Dear Marta,

The efficiency ceiling for a graded thermoelectric leg assumes that no heat leaves through its side walls. Below I let the walls leak, derive the first correction, and evaluate it for an ideal graded semiconductor leg with $zT=1$ throughout, working between $T_h=$ 1000 K and $T_c=$ 300 K.

\textbf{Conventions.} The leg is in steady state, its temperature is uniform over each cross-section, and $x$ runs from the hot end to the cold end. The Seebeck coefficient $\alpha$ is positive, and the current density $J>0$ flows along $x$. With resistivity $\rho$ and thermal conductivity $\kappa$, define
\begin{equation}
u=\frac{J}{\kappa|T'|},\qquad z=\frac{\alpha^2}{\rho\kappa},\qquad q=\alpha TJ+\kappa|T'|=J\left(\alpha T+\frac1u\right).
\end{equation}
Here $T'=dT/dx$, $u$ is the relative current and $q$ is the heat flux. The efficiency $\eta$ is the electrical power per unit area divided by $q_h$, the heat flux entering at the hot end. Contacts are ideal.

\textbf{Where the assumption enters.} A slice that spans a temperature drop $dT$ delivers the electrical power $J(\alpha-u\rho\kappa)\,dT$ per unit area. Let it also lose the heat $\ell(T)\,dT$ per unit area of cross-section through the side walls. The energy balance is then
\begin{equation}
\frac{dq}{dT}=J(\alpha-u\rho\kappa)+\ell=\frac{\eta_r}{T}\,q+\ell,\qquad
\eta_r=\frac{u(\alpha-u\rho\kappa)}{u\alpha+1/T}.
\end{equation}
The reduced efficiency $\eta_r$ is a local quantity, so the leak leaves its formula unchanged. What changes is the transport of heat from slice to slice. Inserting $q=J(\alpha T+1/u)$ in the balance gives
\begin{equation}
\frac{du}{dT}=u^2T\frac{d\alpha}{dT}+u^3\rho\kappa-\frac{u^2\ell}{J}.
\end{equation}
For $\ell=0$ all heat that disappears between the ends has become electrical power. This gives $\eta=1-q_c/q_h$, where $q_c$ is the heat flux at the cold end, and integration yields
\begin{equation}
\eta=1-\exp\left(-\int_{T_c}^{T_h}\eta_r\,\frac{dT}{T}\right).
\end{equation}

To find the ceiling, put $y=u\alpha T$, so that $\eta_r=y(1-y/zT)/(1+y)$. Its derivative vanishes when $y^2+2y=zT$. The positive root is $y=w-1$ with $w=\sqrt{1+zT}$, which is the compatibility condition $u=s=(w-1)/(\alpha T)$. The maximum is
\begin{equation}
p=\frac{w-1}{w+1}.
\end{equation}
For constant $zT$ the loss-free ceiling is therefore
\begin{equation}
\eta_0=1-\left(\frac{T_c}{T_h}\right)^{p}.
\end{equation}
Here $p=$ 0.172 and $\eta_0=$ 18.7\,\%.

\textbf{The correction.} Now keep $\ell$ and let the grading maintain $u=s$. This requires $\alpha T=q(w-1)/(Jw)$, so the Seebeck profile follows the heat flux that actually arrives. Multiplying the energy balance by $T^{-p}$ and integrating gives
\begin{equation}
q_c=q_h\left(\frac{T_c}{T_h}\right)^p-\int_{T_c}^{T_h}\ell(T)\left(\frac{T_c}{T}\right)^pdT.
\end{equation}
The electrical power per unit area is $q_h-q_c-\int\ell\,dT$. Dividing it by $q_h$ leads to
\begin{equation}
\eta=\eta_0-\frac1{q_h}\int_{T_c}^{T_h}\ell(T)\left[1-\left(\frac{T_c}{T}\right)^p\right]dT.
\end{equation}
The bracket is the ceiling efficiency between $T$ and $T_c$. Each joule lost at temperature $T$ thus costs the work it would have produced on the rest of its way down. A joule lost near the cold end costs little, and one lost near the hot end costs nearly $\eta_0$.

The first correction does not depend on perfect regrading. If $u$ departs from $s$ by an amount proportional to the leak, $\eta_r$ changes by the square of that amount, because $\partial\eta_r/\partial u=0$ at $u=s$. The accompanying change in the loss integral is also of second order. This holds with $zT$ kept at its stated value at each local temperature.

\textbf{A specific leak.} Take a square leg of side $b$ and length $L$ with constant $\kappa$. Its walls exchange heat with surroundings at $T_c$ through a constant coefficient $h$. The perimeter divided by the area is $4/b$, so
\begin{equation}
\ell=\frac{4h}{b}\,\frac{T-T_c}{|T'|}.
\end{equation}
At $u=s$, conduction carries the fraction $1/(1+u\alpha T)=1/w$ of the heat flux, and hence $|T'|=q/(\kappa w)$. To first order in $h$, the loss integral may use the leak-free flux $q=q_h(T/T_h)^p$. With $\theta=T/T_h$ and $\tau=T_c/T_h$, the length condition $L=\int dT/|T'|$ fixes the hot-end flux:
\begin{equation}
q_h=\frac{\kappa wT_h}{L}\,I_1,\qquad
I_1=\int_\tau^1\theta^{-p}\,d\theta=\frac{1-\tau^{1-p}}{1-p}.
\end{equation}
Substitution gives the first correction,
\begin{equation}
\delta\eta=-G\,N,\qquad N=\frac{4hL^2}{\kappa b},\qquad G=\frac{I_2}{wI_1^2},
\end{equation}
\begin{equation}
I_2=\int_\tau^1(\theta-\tau)\,\theta^{-p}\left[1-\left(\frac{\tau}{\theta}\right)^p\right]d\theta.
\end{equation}
The number $N$ contains the geometry and the leak, while $G$ depends on $zT$ and the temperature ratio alone. For our leg $G=$ 0.0448.

\textbf{How large is it?} I assume $L=$ 3 mm, $b=$ 2 mm, $\kappa=$ 2 W/(m\,K) and $h=$ 20 W/(m$^2$\,K). These are parameters of a model leg, and the results below belong to that model. They give $N=$ 0.180 and

\begin{center}
\begin{tabular}{ll}
Loss-free ceiling $\eta_0$ & 18.7\,\% \\
Heat lost through the walls, relative to $q_h$ & 5.65\,\% \\
First correction $\delta\eta$ & $-$0.806 percentage points \\
Relative reduction $|\delta\eta|/\eta_0$ & 4.32\,\% \\
Corrected ceiling $\eta_0+\delta\eta$ & 17.9\,\%
\end{tabular}
\end{center}

The relative reduction is smaller than the fraction of heat lost, since the lost heat leaves at temperatures below $T_h$ and had less work left to give.

The first-order step can be checked within the same model. Keep $u=s$ and write $q=q_hr(\theta)$ with the leak at full strength. The balance becomes linear in $r^2$ and has the solution
\begin{equation}
r^2=\theta^{2p}\left[1-2m\int_\theta^1(t-\tau)\,t^{-2p}\,dt\right],\qquad
m=\frac{N}{w}\left(\int_\tau^1\frac{d\theta}{r}\right)^{-2}.
\end{equation}
The second relation is the length condition, and it determines $m$ self-consistently. The efficiency is then $\eta=p\int_\tau^1(r/\theta)\,d\theta=$ 17.9\,\%, a reduction of 0.764 percentage points. The first correction differs from this reduction by 5.4\,\% of its value.

\textbf{What this means for your leg design.} At fixed $h$, $\kappa$ and $b$, the correction grows as $L^2$, so halving the length divides it by four. Setting $|\delta\eta|$ equal to 1\,\% of $\eta_0$ gives
\begin{equation}
L_1=L\sqrt{\frac{\eta_0}{100\,|\delta\eta|}},
\end{equation}
which is 1.44 mm for the assumed parameters. The shorter leg must carry more heat: at first order in the efficiency, the leak-free hot-end flux rises from 71.8 W/cm$^2$ at length $L$ to 149 W/cm$^2$ at length $L_1$. That is the price of bringing the side-wall correction down to this level.

How short must the leg be if its walls leak more or less than assumed? The plot shows the first correction relative to $\eta_0$ against $L$ for the assumed $h$, half of it and twice it, with $zT$, the end temperatures, $b$ and $\kappa$ held fixed. Doubling $h$ moves the crossing with the 1\,\% line from 1.44 mm down to 1.02 mm, while halving it allows 2.04 mm.

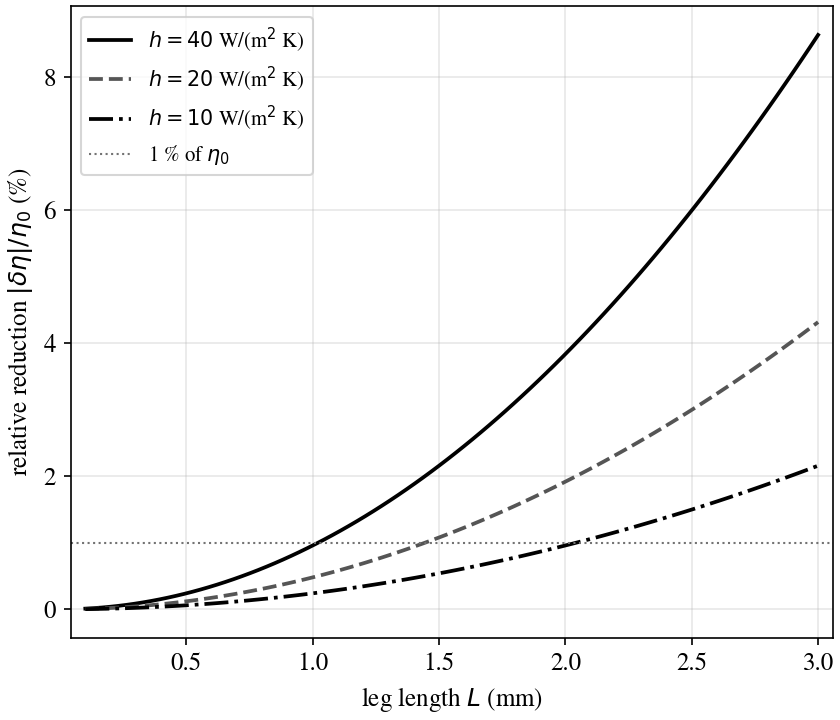

Yours,\\
Henrik